# Reading oxygen transport from an uncured resist edge

An acrylate nanoimprint resist fills the gap between a mask and a substrate. At the mask edge it meets a gas containing oxygen. After exposure, a strip along this edge is still liquid. Two kinds of reading, the strip's width and the delay before cure deep inside, yield the oxygen diffusivity $D$ and the dissolved oxygen concentration $C_0$.

## The model

Let $x$ be the distance from the gas into the resist. The premises are:

- Mask and substrate are impermeable, and the edge is straight, so the oxygen concentration $C$ depends on $x$ and time alone.
- The resist starts at $C=C_0$, and the gas holds $C(0)=C_0$.
- Light creates $R_i$ radicals per volume and time, uniformly and steadily. Each reacts where it forms.
- While oxygen is present, every radical is scavenged by one oxygen molecule. Cure starts where oxygen has run out.
- $D$ is constant in the liquid, which does not flow.

In the liquid, therefore,

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2}-R_i .$$

**Pause and predict.** In the steady state the liquid ends at $x=L$, where $C=0$. What is the slope of $C$ there?

It is zero. The cured side contains no oxygen and carries no oxygen flux, and the flux is continuous. Integrating $DC''=R_i$ from $L$ back towards the gas gives

$$C'(x)=-\frac{R_i}{D}(L-x),\qquad C(x)=\frac{R_i}{2D}(L-x)^2 .$$

The condition $C(0)=C_0$ then fixes the width:

$$L=\sqrt{\frac{2DC_0}{R_i}} .$$

Widths at known $R_i$ thus determine the product $DC_0$, but not its factors. A second kind of reading must separate them.

**Pause and predict.** Far inside, oxygen stays laterally uniform until it is exhausted. How long does that take?

The diffusion term vanishes there, so $C=C_0-R_it$, and cure starts at

$$t_0=\frac{C_0}{R_i},\qquad\text{hence}\qquad L^2=2Dt_0 .$$

The width and the delay at the same exposure level give $D$ without any value of $R_i$.

## The data

These values were made for the exercise and rounded as data are. The reference level has $R_1=$ 10¹⁸ cm$^{-3}$ s$^{-1}$, and $r=R_i/R_1$ is taken as exactly known.

| Relative rate $r$ | Steady width $w$ (nm) | Delay $t$ (s) |
|---|---|---|
| 1 | 1160 | 0.61 |
| 2 | 800 | 0.29 |
| 4 | 580 | 0.15 |
| 8 | 400 | 0.08 |

The reading errors are independent, with zero mean and standard errors $\sigma_w=$ 10 nm and $\sigma_t=$ 0.01 s, rounding included. The absolute scale of $R_1$ has a separate relative standard error $s=$ 5 %, common to all levels.

**Your problem:** find $D$ and $C_0$ with their standard errors. Then decide at which of the four levels an open film of the same resist, 500 nm thick on the same substrate and under the same gas, starts to cure.

## Inferring the parameters

Let $L_1$ and $t_1$ now denote the fitted width and delay at the reference level. The model predicts

$$w_j=L_1r_j^{-1/2},\qquad t_j=t_1r_j^{-1} .$$

Both are straight lines through the origin, in $r^{-1/2}$ and in $r^{-1}$. Setting the derivative of each sum of squared residuals to zero gives

$$L_1=\frac{\sum_j w_jr_j^{-1/2}}{\sum_j r_j^{-1}},\qquad
t_1=\frac{\sum_j t_jr_j^{-1}}{\sum_j r_j^{-2}} ,$$

where the $t_j$ in the sum are the four delay readings. The results are $L_1=$ 1150 nm and $t_1=$ 0.604 s. Therefore

$$D=\frac{L_1^2}{2t_1},\qquad C_0=R_1t_1 ,$$

which gives $D=$ 1.10 µm$^2$ s$^{-1}$ and $C_0=$ 6.04 × 10¹⁷ cm$^{-3}$.

As a check on the fit, divide each sum of squared residuals by the variance of one reading. The widths give 3.4 and the delays 2.0. With four readings and one fitted slope, the expected value is 3 for each.

## Carrying the errors through

**Pause and predict.** If the true $R_1$ is larger than stated, which results change: $D$, $C_0$ or both?

Only $C_0$ changes, in proportion to $R_1$. The formula for $D$ contains a width and a time, and no absolute rate.

Now take the reading errors. Each fitted slope is a linear combination of independent readings, so its variance is the sum of the squared coefficients times the variance of one reading:

$$\sigma_{L_1}=\frac{\sigma_w}{\sqrt{\sum_j r_j^{-1}}},\qquad
\sigma_{t_1}=\frac{\sigma_t}{\sqrt{\sum_j r_j^{-2}}} .$$

These are 7.3 nm and 0.0087 s. Write $a=\sigma_{L_1}/L_1$ and $b=\sigma_{t_1}/t_1$, and let $\varepsilon$ be the relative error of $R_1$. To first order,

$$\frac{\delta D}{D}=2\frac{\delta L_1}{L_1}-\frac{\delta t_1}{t_1},\qquad
\frac{\delta C_0}{C_0}=\frac{\delta t_1}{t_1}+\varepsilon .$$

The three errors on the right are independent, so

$$\frac{\sigma_D}{D}=\sqrt{4a^2+b^2},\qquad
\frac{\sigma_{C_0}}{C_0}=\sqrt{b^2+s^2} .$$

The answers with their standard errors are

- $D=$ 1.10 ± 0.02 µm$^2$ s$^{-1}$, a relative error of 1.9 %;
- $C_0=$ 6.04 × 10¹⁷ cm$^{-3}$, with a relative error of 5.2 %.

**Pause and predict.** Are the errors of $D$ and $C_0$ independent?

They are not. The error of $t_1$ enters both, with opposite signs. Their correlation coefficient is

$$\rho=-\frac{b^2}{\sqrt{(4a^2+b^2)(b^2+s^2)}} ,$$

here −0.21. In the product $DC_0$ the error of $t_1$ cancels to first order, which leaves a relative error $\sqrt{4a^2+s^2}=$ 5.2 %.

## From the edge to an open film

Let $z$ be the depth below the free surface of a film of thickness $d$. The substrate is impermeable, so $C'(d)=0$. If oxygen remains everywhere, the steady profile is

$$C(z)=C_0-\frac{R_i}{D}\left(dz-\frac{z^2}{2}\right),\qquad
C(d)=C_0\left(1-\frac{d^2}{L^2}\right) .$$

The lowest concentration is at the substrate, and it is positive if $d<L$. The film also stays liquid on the way to this state. It starts at $C_0$, above the steady profile. The difference between the two obeys the diffusion equation without a source, with zero value at the surface and zero flux at the substrate, so it cannot become negative. An open film with $d<L$ therefore stays wholly inhibited.

**Pause and predict.** Do you need $D$ and $C_0$ separately to find the threshold?

You need neither. Setting $L_1r^{-1/2}=d$ gives

$$r^*=\left(\frac{L_1}{d}\right)^2,\qquad \frac{\sigma_{r^*}}{r^*}=2a ,$$

with $d$ taken as exact. The threshold is $r^*=$ 5.29 ± 0.07. Even two standard errors on either side leave it between the third and fourth levels.

The fitted width $L_1r^{-1/2}$ falls below the film thickness $d=$ 500 nm at $r^*$, between the levels $r=$ 4 and $r=$ 8. It is plotted here against the relative rate, together with the four width readings from the mask edge. To the left of the crossing an open film of this thickness stays liquid; to the right its base cures.

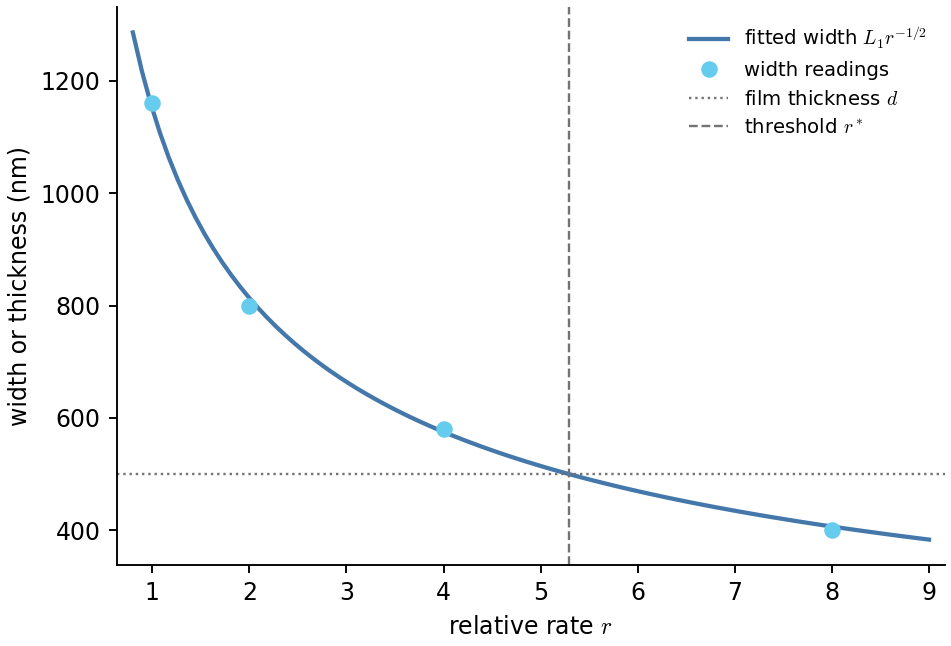

At $r=$ 4 the film stays liquid throughout, and its base keeps a fraction $1-r/r^*=$ 0.24 of $C_0$. At $r=$ 8 the inhibited layer is 407 nm deep, and the lowest 93 nm cure. Of the four levels, only $r=$ 8 lies above $r^*$, so the film starts to cure only there.